# How does the Casimir–Polder formula for $C_6$ change when one atom is excited?

**Question.** For two ground-state atoms in S states I write the long-range energy as $-C_6/R^6$ and use

$$C_6=\frac{3}{\pi}\int_0^\infty \alpha_A(i\omega)\,\alpha_B(i\omega)\,d\omega .$$

Now atom A is in an excited S state, so it may have dipole-allowed transitions to lower levels. Does the integral still give $C_6$? If not, what has to be added, and how much does the addition matter for a pair such as Na(4s) + H(1s)?

---

## Answer

The integral alone no longer gives $C_6$. Each downward transition of A adds a term that contains the polarizability of B at a **real** frequency:

$$\boxed{C_6=\frac{3}{\pi}\int_0^\infty \alpha_A(i\omega)\,\alpha_B(i\omega)\,d\omega+3\sum_{n:\,\omega_n<0}\frac{f_n}{\omega_n}\,\alpha_B(|\omega_n|)}$$

Here $\omega_n$ and $f_n$ are the transition frequencies and oscillator strengths of A, both negative for a downward transition. The derivation starts from second-order perturbation theory.

### Premises and conventions

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Energies are in hartree ($E_h$), lengths in bohr ($a_0$), and $C_6$ is in $E_h a_0^6$.

1. The atoms are neutral, their nuclei are fixed a distance $R$ apart on the $z$ axis, and their electron clouds do not overlap. Exchange between the atoms is dropped.
2. The interaction is the instantaneous Coulomb interaction. Retardation and radiative decay are left out, and spin-dependent forces are neglected.
3. A is in an excited state $|0_A\rangle$ and B in its ground state $|0_B\rangle$. Both have zero orbital angular momentum, and the pair level has no orbital degeneracy.
4. The transition frequencies are $\omega_n=E_n^A-E_0^A$, of either sign, and $\omega_m=E_m^B-E_0^B>0$. No dipole-allowed $\omega_n$ is zero, and finitely many are negative.
5. There is no resonance: no $|\omega_n|$ of a downward transition lies in the dipole-allowed excitation spectrum of B, continuum included.

Since the interaction does not act on spin, two atoms with spin 1/2 have the same $C_6$ in their singlet and triplet states under these premises.

### Step 1: the second-order energy

The leading multipole interaction of two neutral atoms is the dipole–dipole term

$$V=\frac{\mathbf d_A\cdot\mathbf d_B-3d_{A,z}d_{B,z}}{R^3}=\frac{1}{R^3}\sum_{i=x,y,z}c_i\,d_{A,i}d_{B,i},\qquad (c_x,c_y,c_z)=(1,1,-2).$$

A state of zero orbital angular momentum is unchanged by orbital rotations, so the expectation value of the vector $\mathbf d$ in it is zero. Hence the first-order energy $\langle 0_A0_B|V|0_A0_B\rangle$ vanishes. For the same reason, intermediate states in which one atom stays in its initial state do not contribute in second order. What remains is

$$E^{(2)}=-\sum_{n,m}\frac{|\langle nm|V|0_A0_B\rangle|^2}{\omega_n+\omega_m}.$$

The denominator is the energy of the intermediate pair state minus that of the initial one. Premise 5 keeps it away from zero. Since $V\propto R^{-3}$, this energy is proportional to $R^{-6}$. Higher multipoles and higher orders in $V$ carry higher inverse powers of $R$.

### Step 2: the sum over directions

Let $M$ label the orbital sublevels of level $n$, and define

$$D_n=\sum_M|\langle nM|\mathbf d|0\rangle|^2 .$$

The initial state and the projector on the complete level are both rotation invariant. The tensor built from them is therefore a multiple of $\delta_{ij}$, and its trace fixes the factor:

$$\sum_M\langle0|d_i|nM\rangle\langle nM|d_j|0\rangle=\frac{D_n}{3}\,\delta_{ij}.$$

Using this for both atoms, the sum of $|\langle nm|V|0_A0_B\rangle|^2$ over sublevels becomes

$$\frac{1}{R^6}\sum_{i,j}c_ic_j\,\frac{D_n\delta_{ij}}{3}\,\frac{D_m\delta_{ij}}{3}
=\frac{1+1+4}{9}\,\frac{D_nD_m}{R^6}=\frac23\,\frac{D_nD_m}{R^6}.$$

With $E^{(2)}=-C_6/R^6$, and with $n,m$ now labelling levels,

$$C_6=\frac23\sum_{n,m}\frac{D_nD_m}{\omega_n+\omega_m}.\tag{1}$$

Nothing so far has required $\omega_n$ to be positive.

### Step 3: polarizabilities and oscillator strengths

Apply a field $F\cos\omega t$ along $z$, so that the perturbation is $-Fd_z\cos\omega t$, switched on adiabatically. First-order time-dependent perturbation theory gives the amplitudes

$$a_n(t)=\frac F2\langle n|d_z|0\rangle\left[\frac{e^{i(\omega_n+\omega)t}}{\omega_n+\omega}+\frac{e^{i(\omega_n-\omega)t}}{\omega_n-\omega}\right].$$

The induced dipole is $2\,\mathrm{Re}\sum_n\langle0|d_z|n\rangle a_n e^{-i\omega_nt}=\alpha(\omega)F\cos\omega t$, where

$$\alpha(\omega)=\sum_n|\langle n|d_z|0\rangle|^2\left[\frac1{\omega_n+\omega}+\frac1{\omega_n-\omega}\right].$$

Summing over sublevels replaces the squared matrix element by $D_n/3$. With the signed oscillator strength

$$f_n=\frac23\,\omega_nD_n$$

this becomes

$$\alpha(\omega)=\sum_n\frac{f_n}{\omega_n^2-\omega^2},\qquad \alpha(i\omega)=\sum_n\frac{f_n}{\omega_n^2+\omega^2}.\tag{2}$$

Because $D_n\ge0$, a downward transition has $f_n\le0$, while $f_n/\omega_n=2D_n/3$ is never negative. Inserting $D=3f/(2\omega)$ for both atoms into (1) gives

$$C_6=\frac32\sum_{n,m}\frac{f_nf_m}{\omega_n\omega_m(\omega_n+\omega_m)}.\tag{3}$$

### Step 4: the integral identity and its change of sign

For $p,q>0$ and $p\ne q$, partial fractions give

$$\int_0^\infty\frac{d\omega}{(p^2+\omega^2)(q^2+\omega^2)}
=\frac{1}{q^2-p^2}\left(\frac{\pi}{2p}-\frac{\pi}{2q}\right)=\frac{\pi}{2pq(p+q)}.$$

Continuity extends this to $p=q$. Now define, for $b>0$ and $a$ of either sign,

$$J(a,b)=\frac2\pi\int_0^\infty\frac{ab\,d\omega}{(a^2+\omega^2)(b^2+\omega^2)} .$$

**Upward transition, $a>0$.** Setting $p=a$, $q=b$ gives $J=1/(a+b)$, the denominator required in (3).

**Downward transition, $a<0$.** The integrand contains $a$ in the denominator only through $a^2$, so $p=|a|$, while the numerator is $ab=-|a|b$. Therefore

$$J(a,b)=-\frac{1}{b+|a|}.$$

The required quantity is $1/(a+b)=1/(b-|a|)$. The difference is

$$\frac1{b-|a|}-J(a,b)=\frac1{b-|a|}+\frac1{b+|a|}=\frac{2b}{b^2-a^2},$$

so that

$$\frac{1}{a+b}=J(a,b)+\frac{2b}{b^2-a^2}\qquad(a<0<b,\ |a|\neq b).\tag{4}$$

### Step 5: assembling the formula

Put $a=\omega_n$, $b=\omega_m$ in (3). The part containing $J$ is

$$\frac32\sum_{n,m}\frac{f_nf_m}{\omega_n\omega_m}J(\omega_n,\omega_m)
=\frac3\pi\int_0^\infty\sum_n\frac{f_n}{\omega_n^2+\omega^2}\sum_m\frac{f_m}{\omega_m^2+\omega^2}\,d\omega
=\frac3\pi\int_0^\infty\alpha_A(i\omega)\alpha_B(i\omega)\,d\omega .$$

Sum and integral may be exchanged: the terms with $\omega_n>0$ are all nonnegative, and for each of the finitely many $n$ with $\omega_n<0$ the terms all have one sign, so Tonelli's theorem applies to each group.

The second term of (4) enters for downward transitions:

$$\frac32\sum_{\omega_n<0}\sum_m\frac{f_nf_m}{\omega_n\omega_m}\,\frac{2\omega_m}{\omega_m^2-\omega_n^2}
=3\sum_{\omega_n<0}\frac{f_n}{\omega_n}\sum_m\frac{f_m}{\omega_m^2-|\omega_n|^2}
=3\sum_{\omega_n<0}\frac{f_n}{\omega_n}\,\alpha_B(|\omega_n|).$$

The factor $\omega_m$ has cancelled, and by (2) the remaining sum over $m$ is the polarizability of B at the real frequency $|\omega_n|$. Adding the two parts gives the boxed formula.

Since $3f_n/\omega_n=2D_n$, the correction can also be written

$$\Delta C_6=2\sum_{\omega_n<0}D_n\,\alpha_B(|\omega_n|).$$

B is in its ground state, so all its $f_m$ are nonnegative. If $|\omega_n|$ lies below the whole dipole-allowed spectrum of B, every term of $\alpha_B(|\omega_n|)$ is nonnegative, and so is the contribution of this transition to $\Delta C_6$.

### Two checks

**Slow A, fast B.** Let A have finitely many levels with every $|\omega_n|$ much smaller than every $\omega_m$. Equation (1) then tends to $\alpha_B(0)\sum_nD_n$. In the boxed formula, the integral tends to $\alpha_B(0)\sum_n\mathrm{sgn}(\omega_n)D_n$, and the correction to $2\alpha_B(0)\sum_{\omega_n<0}D_n$. The latter turns each negative contribution into a positive one of the same size, and the two results agree.

**Direct diagonalisation.** Give each model atom one S state at energy zero and one P level, at $-1/2$ for A and at $1$ for B. Let each Cartesian dipole matrix element be 1, so $D=3$, $f_A=-1$ and $f_B=2$. The integral gives −4.00, the correction 16.0, and their sum is 12.0. Diagonalising the Hamiltonian of all sixteen pair states, $H_A+H_B+V$, at $R=10$ gives an energy $E$ for the state that starts at zero, with $-ER^6$ equal to 12.0. The integral alone has the wrong sign here.

The full $C_6$ and the Casimir–Polder integral alone coincide when the transition of A is upward, but have opposite signs when it is downward. Both are plotted for these model atoms against the transition frequency $\omega_A$ of A, with the P level of B held at 1 and every Cartesian dipole matrix element at 1. As $\omega_A$ is lowered through zero, the integral jumps to negative values, while the full $C_6$ keeps rising.

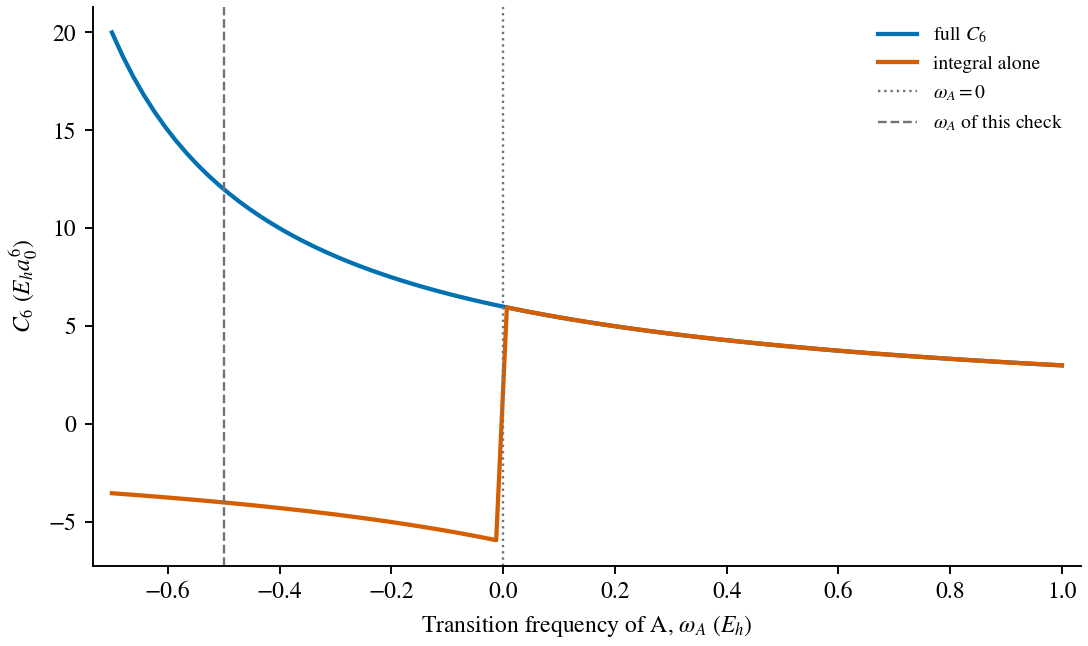

### Illustration: a model of Na(4s) + H(1s)

**Polarizability of H(1s).** Let $\psi_0=e^{-r}/\sqrt\pi$, $E_0=-1/2$, and write an excited function as $G\psi_0$. Since $\nabla\psi_0=-(\mathbf r/r)\psi_0$,

$$(H-E_0)G\psi_0=\left(-\tfrac12\nabla^2G+\frac{\partial G}{\partial r}\right)\psi_0 .$$

I use the two functions $\chi_0=z\psi_0$ and $\chi_1=rz\psi_0$. The formula gives

$$(H-E_0)\chi_0=\frac zr\psi_0,\qquad (H-E_0)\chi_1=\left(2z-\frac{2z}{r}\right)\psi_0 .$$

Thus $(H-E_0)(\chi_0+\tfrac12\chi_1)=z\psi_0$: the two functions contain the full static first-order response. With $\langle r^k\rangle=(k+2)!/2^{k+1}$ and $z^2\to r^2/3$ in the angular average, the matrices of $H-E_0$ and of the overlap, and the vector $h_i=\langle\chi_i|z|\psi_0\rangle$, are

$$K=\begin{pmatrix}\tfrac12&1\\1&3\end{pmatrix},\qquad
S=\begin{pmatrix}1&\tfrac52\\ \tfrac52&\tfrac{15}2\end{pmatrix},\qquad
h=\begin{pmatrix}1\\ \tfrac52\end{pmatrix}.$$

The secular equation is

$$\det(K-\omega S)=\tfrac54(\omega-1)\left(\omega-\tfrac25\right)=0 .$$

For $\omega=2/5$ the eigenvector is $v=(0,1)$, and for $\omega=1$ it is $v=(3,-1)$. The squared matrix elements $(v\cdot h)^2/(v^TSv)$ are $5/6$ and $1/6$. Multiplying by $2\omega$ gives the strengths $2/3$ and $1/3$, so

$$\alpha_H(\omega)=\frac{2/3}{4/25-\omega^2}+\frac{1/3}{1-\omega^2},\qquad \alpha_H(0)=\frac92 .$$

**Model of Na(4s).** The frequencies and strengths below are assumed, round parameters of a model atom with one active electron. The strengths add up to 1, the Thomas–Reiche–Kuhn sum for one electron.

| final level in the model | $\omega_n$ ($E_h$) | $f_n$ | $D_n=3f_n/(2\omega_n)$ |
|---|---|---|---|
| 3p (downward) | −0.04 | −0.5 | 18.8 |
| 4p | 0.02 | 1.4 | 105 |
| higher p levels, lumped | 0.08 | 0.1 | 1.88 |

The lowest dipole-allowed excitation of H(1s), to 2p, costs $3/8\,E_h$. This exceeds the model's downward frequency, so premise 5 holds and the correction is positive.

**Result.** At the downward frequency, $\alpha_H$ is 4.54 $a_0^3$. The two parts of the boxed formula are:

- Casimir–Polder integral: 381 $E_ha_0^6$
- Downward correction $3(f_{3p}/\omega_{3p})\,\alpha_H(|\omega_{3p}|)$: 170 $E_ha_0^6$

The total for the model is

**$C_6$ = 551 $E_ha_0^6$**, or 329 eV Å⁶.

The double sum (3), evaluated without any integral, gives 551 $E_ha_0^6$. Leaving out the correction would lower the model's $C_6$ by 31 percent.

To test the two-function treatment of hydrogen, take the five functions $r^kz\psi_0$ with $k=0,\dots,4$. The same steps give

$$S_{ij}=\frac{\langle r^{i+j+2}\rangle}{3},\qquad h_i=\frac{\langle r^{i+2}\rangle}{3},\qquad
K_{ij}=\frac13\left[(j+1)\langle r^{i+j+1}\rangle-\frac{j(j+3)}2\langle r^{i+j}\rangle\right],$$

and (3) becomes $C_6=3\sum_n(f_n/\omega_n)\,h^T(K+\omega_nS)^{-1}h$. This yields 551 $E_ha_0^6$, which agrees with the two-function value to within one part in a thousand.